\section*{The reduced Hamiltonian bounds the energy from below: a wrong attempt and its repair}

The first calculation below is wrong. It minimises the energy of $N$ electrons over two-electron density matrices and reads the minimum as a variational upper bound. The minimum is a lower bound. A model quantum dot that can be solved in closed form exposes the mistake and gives its size.

\subsection*{Model and conventions}

Take $N\ge 2$ electrons of spin $1/2$ and effective mass $m$, moving in a plane in a parabolic trap of angular frequency $\omega$. The model interaction is harmonic, with a dimensionless strength $g$:
\begin{equation}
H=\sum_{i=1}^{N}h_i+\sum_{i<j}w_{ij},\qquad
h_i=\frac{\mathbf p_i^2}{2m}+\frac12 m\omega^2 r_i^2,\qquad
w_{ij}=\frac12\,g\,m\omega^2\,|\mathbf r_i-\mathbf r_j|^2 .
\label{eq:H}
\end{equation}
Negative $g$ means repulsion. We require $1+2(N-1)g>0$, which also ensures $1+Ng>0$. Energies are measured from the bottom of the trap, and $E_N$ is the ground-state energy among wave functions that are antisymmetric under exchange of position and spin together.

The worked case has $N=6$, an assumed level spacing $\hbar\omega=3$ meV and an assumed coupling $g=-0.05$. All numerical results belong to this model. The mass drops out of the energies once $\hbar\omega$ is fixed.

A planar oscillator of frequency $\nu$ has levels $(n+1)\hbar\nu$, with $n=0,1,2,\dots$, and level $n$ holds $2(n+1)$ spin orbitals. Filling the lowest $N$ spin orbitals gives the energy $S_N\hbar\nu$, which defines the number $S_N$. The first level takes two electrons and the second takes four, so $S_N=2N-2$ for $2\le N\le 6$.

For a normalised antisymmetric state $\Psi$, the two-electron and one-electron reduced density matrices are
\begin{equation}
\Gamma_2=\binom N2\,\mathrm{Tr}_{3\dots N}\,|\Psi\rangle\langle\Psi|,\qquad
\gamma=\frac{2}{N-1}\,\mathrm{Tr}_2\,\Gamma_2 .
\label{eq:rdm}
\end{equation}
A partial trace integrates over the positions and sums over the spins of the electrons listed. With this normalisation $\mathrm{Tr}\,\Gamma_2=\binom N2$ counts pairs and $\mathrm{Tr}\,\gamma=N$ counts electrons. For a normalised pair state $\chi$, the number $\langle\chi|\Gamma_2|\chi\rangle$ is $\binom N2$ times the probability of finding electrons 1 and 2 in $\chi$. It cannot be negative, and this property is called positivity, written $\Gamma_2\ge0$.

\subsection*{The wrong attempt}

\paragraph{Step 1: write the energy in terms of pairs.}
Each electron belongs to $N-1$ pairs. Sharing its one-electron energy equally among them gives $H=\sum_{i<j}K_{ij}$. Every pair contributes the same expectation value, because the electrons are identical. With the reduced Hamiltonian $K=K_{12}$,
\begin{equation}
K=\frac{h_1+h_2}{N-1}+w_{12},\qquad
\langle\Psi|H|\Psi\rangle=\mathrm{Tr}(K\Gamma_2).
\tag{W1}\label{eq:W1}
\end{equation}

\paragraph{Step 2: solve the pair problem.}
In the coordinates $\boldsymbol\rho_\pm=(\mathbf r_1\pm\mathbf r_2)/\sqrt2$, with conjugate momenta $\mathbf p_\pm$, the reduced Hamiltonian separates:
\begin{equation}
(N-1)K=\frac{\mathbf p_+^2+\mathbf p_-^2}{2m}
+\frac12m\omega^2\left(\rho_+^2+s^2\rho_-^2\right),\qquad
s=\sqrt{1+2(N-1)g}.
\label{eq:Ksep}
\end{equation}
These are two planar oscillators, of frequencies $\omega$ and $s\omega$. The product of their Gaussian ground states is symmetric in the two positions. Multiplied by the spin singlet, it gives the antisymmetric ground state $\phi_0$ of $K$, with eigenvalue
\begin{equation}
e_0(K)=\frac{\hbar\omega\,(1+s)}{N-1}.
\tag{W2}\label{eq:W2}
\end{equation}

\paragraph{Step 3: build a trial density matrix.}
Put all pairs into $\phi_0$. The resulting operator is positive and antisymmetric, and it has the required trace:
\begin{equation}
\Gamma_{\mathrm t}=\binom N2|\phi_0\rangle\langle\phi_0|,\qquad
B_N\equiv\mathrm{Tr}(K\Gamma_{\mathrm t})=\frac N2\,\hbar\omega\,(1+s).
\tag{W3}\label{eq:W3}
\end{equation}

\paragraph{Step 4: appeal to the variational principle.}
The attempt now argues that a trial energy cannot lie below the ground-state energy, and concludes
\begin{equation}
E_N\le B_N\qquad\text{(wrong)}.
\tag{W4}\label{eq:W4}
\end{equation}
In the worked case $s=0.707$. The wrong answer is that the six-electron dot has a ground-state energy of at most 15.36 meV.

\subsection*{The symptom}

Nothing in the argument depends on the interaction being present, so switch it off. At $g=0$ we have $s=1$, and \eqref{eq:W4} claims $E_6\le6\hbar\omega=18.0$ meV. But independent electrons fill shells, with two in the first level and four in the second. Their ground-state energy is $10\hbar\omega=30.0$ meV. The supposed ceiling lies below the energy it should cap.

A second check works with the interaction on and needs no knowledge of $E_N$. The occupation of a normalised spin orbital $v$ is $\langle v|\gamma|v\rangle=\langle a_v^\dagger a_v\rangle$, where $a_v^\dagger$ creates an electron in $v$. The anticommutation rule $a_v^\dagger a_v+a_va_v^\dagger=1$, together with $\langle a_va_v^\dagger\rangle\ge0$, gives the Pauli limit
\begin{equation}
\langle v|\gamma|v\rangle\le1 .
\label{eq:pauli}
\end{equation}

Let $u$ be the lowest orbital of the bare trap, and compare $\phi_0$ with the singlet that has both electrons in $u$. Their $\boldsymbol\rho_+$ factors are identical. Their $\boldsymbol\rho_-$ factors are Gaussians of frequencies $s\omega$ and $\omega$. With $\rho$ in units of $\sqrt{\hbar/m\omega}$, the probability of finding both electrons of $\phi_0$ in $u$ is
\begin{equation}
P=\left[\int_0^\infty 2\sqrt s\;e^{-(1+s)\rho^2/2}\,\rho\,d\rho\right]^2=\frac{4s}{(1+s)^2}.
\end{equation}
Electron 1 is therefore in $u$ with spin up with a probability of at least $P/2$. Inserting $\Gamma_{\mathrm t}$ in \eqref{eq:rdm} gives $\gamma_{\mathrm t}=N\,\mathrm{Tr}_2|\phi_0\rangle\langle\phi_0|$, so
\begin{equation}
\langle u{\uparrow}|\gamma_{\mathrm t}|u{\uparrow}\rangle\ge\frac{NP}{2}=\frac{2Ns}{(1+s)^2}.
\label{eq:occ}
\end{equation}
In the worked case the trial matrix places at least 2.91 electrons in a single spin orbital, in violation of \eqref{eq:pauli}.

\subsection*{The faulty line}

Lines \eqref{eq:W1}, \eqref{eq:W2} and \eqref{eq:W3} are correct. The fault is in \eqref{eq:W4}. The Rayleigh--Ritz principle states that $\langle\Psi|H|\Psi\rangle\ge E_N$ for a normalised antisymmetric $N$-electron state $\Psi$. To use it on a trial density matrix, one must know that the matrix comes from such a state through \eqref{eq:rdm}, or from a statistical mixture of such states. A matrix with this property is called $N$-representable.

Positivity and the correct trace are necessary for $N$-representability, but they are not sufficient. The six-electron $\Gamma_{\mathrm t}$ has both and still breaks the Pauli limit, so no six-electron state produces it.

The direction of a bound follows from the set that is searched. A family of trial wave functions is a subset of the physical states, and minimising over a subset cannot give less than $E_N$. The positive antisymmetric pair operators of trace $\binom N2$ include all $N$-representable ones, and minimising over this larger set cannot give more than $E_N$. The attempt enlarged the set and then used the inequality that belongs to shrinking it.

\subsection*{The mended derivation}

Let $H$ be a sum of identical one-particle terms and identical symmetric pair terms. Let $K$ be bounded below, with $e_0(K)$ the bottom of its spectrum on antisymmetric pair states. Start from any physical state $\Psi$ of finite energy. Because $\Psi$ is antisymmetric in electrons 1 and 2, its $\Gamma_2$ can be expanded in orthonormal antisymmetric eigenfunctions $\chi_k$:
\begin{equation}
\Gamma_2=\sum_k\lambda_k|\chi_k\rangle\langle\chi_k|,\qquad
\lambda_k\ge0,\qquad \sum_k\lambda_k=\binom N2 .
\end{equation}
Now apply the Rayleigh--Ritz principle to the two-electron problem, where each $\chi_k$ is a legitimate trial state: $\langle\chi_k|K|\chi_k\rangle\ge e_0(K)$. Multiplying by $\lambda_k\ge0$ preserves the inequality, and the trace fixes the sum:
\begin{equation}
\langle\Psi|H|\Psi\rangle=\sum_k\lambda_k\langle\chi_k|K|\chi_k\rangle\ge\binom N2e_0(K).
\end{equation}
The right side does not depend on $\Psi$. Taking the infimum over $\Psi$ gives
\begin{equation}
E_N\ge\binom N2\,e_0(K).
\label{eq:bound}
\end{equation}
The proof used three properties of $\Gamma_2$: its positivity, its antisymmetry and its trace. For $N=2$ we have $K=H$, so the bound is an equality.

For the dot, \eqref{eq:bound} reads
\begin{equation}
E_N\ge B_N=\frac N2\,\hbar\omega\left[1+\sqrt{1+2(N-1)g}\right].
\label{eq:dotbound}
\end{equation}
The correct statement for the worked case is that the ground-state energy is \emph{at least} 15.36 meV.

\paragraph{The same bound for an atom.}
Take $N$ nonrelativistic electrons around a fixed nucleus of charge $Z$, in Hartree atomic units. The substitution $\mathbf r_i=\mathbf x_i/(N-1)$, with $z=Z/(N-1)$, gives
\begin{equation}
\begin{aligned}
(N-1)K&=-\frac12\left(\nabla_{r_1}^2+\nabla_{r_2}^2\right)-\frac Z{r_1}-\frac Z{r_2}+\frac{N-1}{r_{12}}\\
&=(N-1)^2\left[-\frac12\left(\nabla_{x_1}^2+\nabla_{x_2}^2\right)-\frac z{x_1}-\frac z{x_2}+\frac1{x_{12}}\right].
\end{aligned}
\end{equation}
The bracket is the Hamiltonian of a two-electron atom of nuclear charge $z$, which need not be an integer. Call the bottom of its spectrum $E_2(z)$. Then $e_0(K)=(N-1)E_2(z)$, and
\begin{equation}
E_N(Z)\ge\frac N2\,(N-1)^2\,E_2\!\left(\frac{Z}{N-1}\right).
\label{eq:atom}
\end{equation}
In lengths scaled by $1/Z$, the repulsion carries a factor $1/Z$ relative to the other terms. As $Z\to\infty$ at fixed $N$, the ratio $E_N/Z^2$ therefore tends to the sum of the filled hydrogenic levels $-1/(2n^2)$, with $n=1,2,\dots$. In particular $E_2(z)/z^2\to-1$, and the right side of \eqref{eq:atom} divided by $Z^2$ tends to $-N/2$, as if all electrons were in the $1s$ orbital. For $N=3$ this is $-3/2$, against the true limit $-9/8$. The bound is then too low by one third of the magnitude of the energy.

\subsection*{The size of the error in the dot}

\paragraph{The true energy.}
With the centre of mass $\mathbf R=\sum_i\mathbf r_i/N$, we have $\sum_{i<j}|\mathbf r_i-\mathbf r_j|^2=N\sum_i|\mathbf r_i-\mathbf R|^2$. The potential energy in \eqref{eq:H} becomes
\begin{equation}
V=\frac12Nm\omega^2R^2+\frac12m\Omega^2\sum_i|\mathbf r_i-\mathbf R|^2,\qquad
\Omega=\omega\sqrt{1+Ng}.
\label{eq:split}
\end{equation}
The kinetic energy also separates into a centre-of-mass part and an internal part. Exchanging electrons leaves $\mathbf R$ unchanged, so antisymmetry constrains the internal and spin factor and leaves the centre of mass free.

The internal Hamiltonian is the same as that of $N$ independent electrons in a trap of frequency $\Omega$. Their ground-state energy is $S_N\hbar\Omega$, of which $\hbar\Omega$ belongs to the centre of mass. Replacing that share by $\hbar\omega$ gives
\begin{equation}
E_N=\hbar\omega+(S_N-1)\hbar\Omega .
\label{eq:true}
\end{equation}
In the worked case $\Omega/\omega=0.837$ and $E_6=25.59$ meV. The energy exceeds the supposed ceiling by 10.23 meV, which is 40.0\% of $E_6$, or 3.41 level spacings of the bare trap.

\paragraph{Where the gap comes from.}
Subtracting \eqref{eq:dotbound} from \eqref{eq:true} gives
\begin{equation}
E_N-B_N=(S_N-N)\,\hbar\Omega
+\hbar\omega\left[(N-1)\sqrt{1+Ng}-\frac{N-2}{2}-\frac N2\,s\right].
\label{eq:gap}
\end{equation}
The first term is the cost of filling shells instead of putting every particle in the lowest orbital. It is positive for $N\ge3$. The second term is the gap that would remain for spinless bosons, for which $S_N$ is replaced by $N$ and $B_N$ is unchanged.

The second term cannot be negative. The weights $(N-2)/[2(N-1)]$ and $N/[2(N-1)]$ add up to one, and the mean of $1$ and $s^2$ with these weights is $1+Ng$. Because the square root is concave, $\sqrt{1+Ng}$ is at least the weighted mean of $1$ and $s$. Hence \eqref{eq:W4} is false for every $N\ge3$ in the allowed range of $g$. In the worked case shell filling accounts for 10.04 meV and the second term for 0.19 meV.

\paragraph{A valid upper bound.}
Take a Slater determinant of the lowest $N$ spin orbitals of an oscillator with adjustable frequency $\nu$. This is an antisymmetric $N$-electron state, so the Rayleigh--Ritz principle applies. In its own trap it has centre-of-mass energy $\hbar\nu$ and internal energy $(S_N-1)\hbar\nu$, each half kinetic and half potential by the virial theorem. The potential \eqref{eq:split} multiplies the two potential parts by $\omega^2/\nu^2$ and $\Omega^2/\nu^2$ respectively, so
\begin{equation}
\langle H\rangle_\nu=\frac\hbar2\left[S_N\nu+\frac{\omega^2+(S_N-1)\Omega^2}{\nu}\right],\qquad
U_N\equiv\min_\nu\langle H\rangle_\nu=\hbar\sqrt{S_N\left[\omega^2+(S_N-1)\Omega^2\right]}.
\end{equation}
The identity $U_N^2-E_N^2=(S_N-1)\hbar^2(\omega-\Omega)^2$ confirms that $U_N\ge E_N$. For the assumed parameters the two bounds bracket the energy as follows.

\begin{center}
\begin{tabular}{ccccc}
\hline
$N$ & $B_N$ (meV) & $E_N$ (meV) & $U_N$ (meV) & $(E_N-B_N)/E_N$ (\%)\\
\hline
2 & 5.846 & 5.846 & 5.848 & 0\\
3 & 8.525 & 11.298 & 11.305 & 24.5\\
4 & 11.020 & 16.416 & 16.432 & 32.9\\
5 & 13.309 & 21.187 & 21.213 & 37.2\\
6 & 15.364 & 25.590 & 25.632 & 40.0\\
\hline
\end{tabular}
\end{center}

The first row shows that a check on two electrons cannot reveal the mistake, since both directions of the inequality hold there. For six electrons the valid upper bound lies 0.042 meV above the energy, while the supposed one lies 10.23 meV below it.

The energy $E_6$ is plotted against the coupling $g$ at $\hbar\omega=3$ meV, together with the bounds $U_6$ and $B_6$ and the ground-state energy of six spinless bosons. The determinant bound $U_6$ stays just above $E_6$, while the supposed ceiling $B_6$ lies far below it for repulsion and attraction alike. Instead $B_6$ follows the boson energy closely and touches it at $g=0$, so most of the gap in this range is the cost of filling shells.

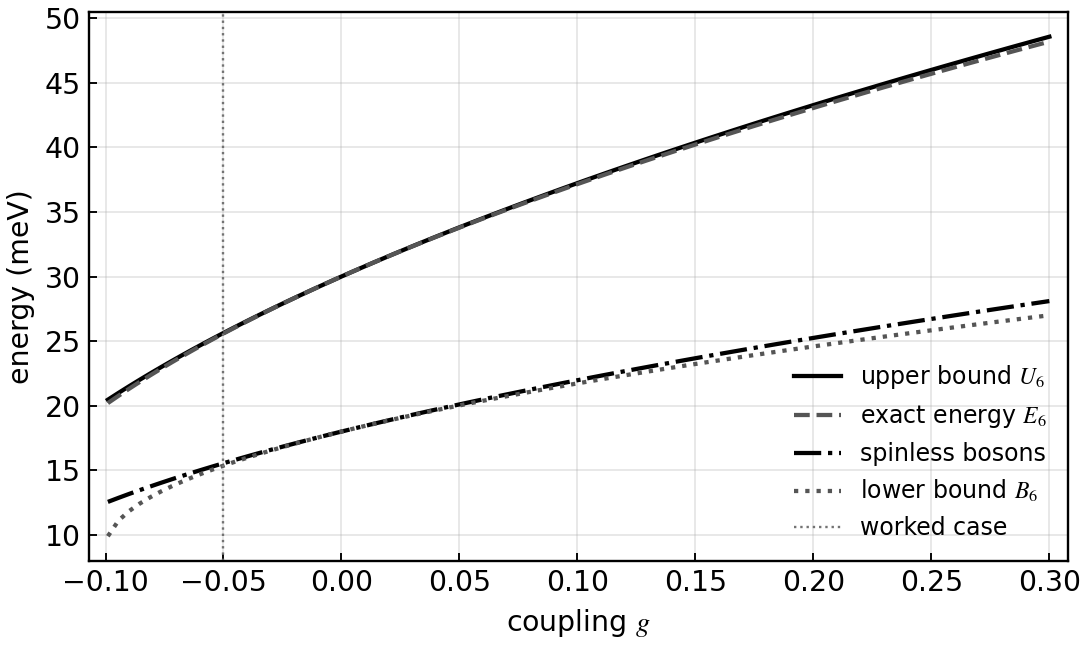

\paragraph{Larger dots.}
At $g=0$, with $k$ filled levels, the shell sums give
\begin{equation}
N=\sum_{j=1}^k2j=k(k+1),\qquad
S_N=\sum_{j=1}^k2j^2=\frac{N(2k+1)}{3},\qquad
\frac{B_N}{E_N}=\frac{3}{2k+1}.
\end{equation}
The lower bound is thus the whole energy for two electrons, $3/5$ of it for six and $3/7$ of it for twelve. The fraction tends to zero as more shells are filled.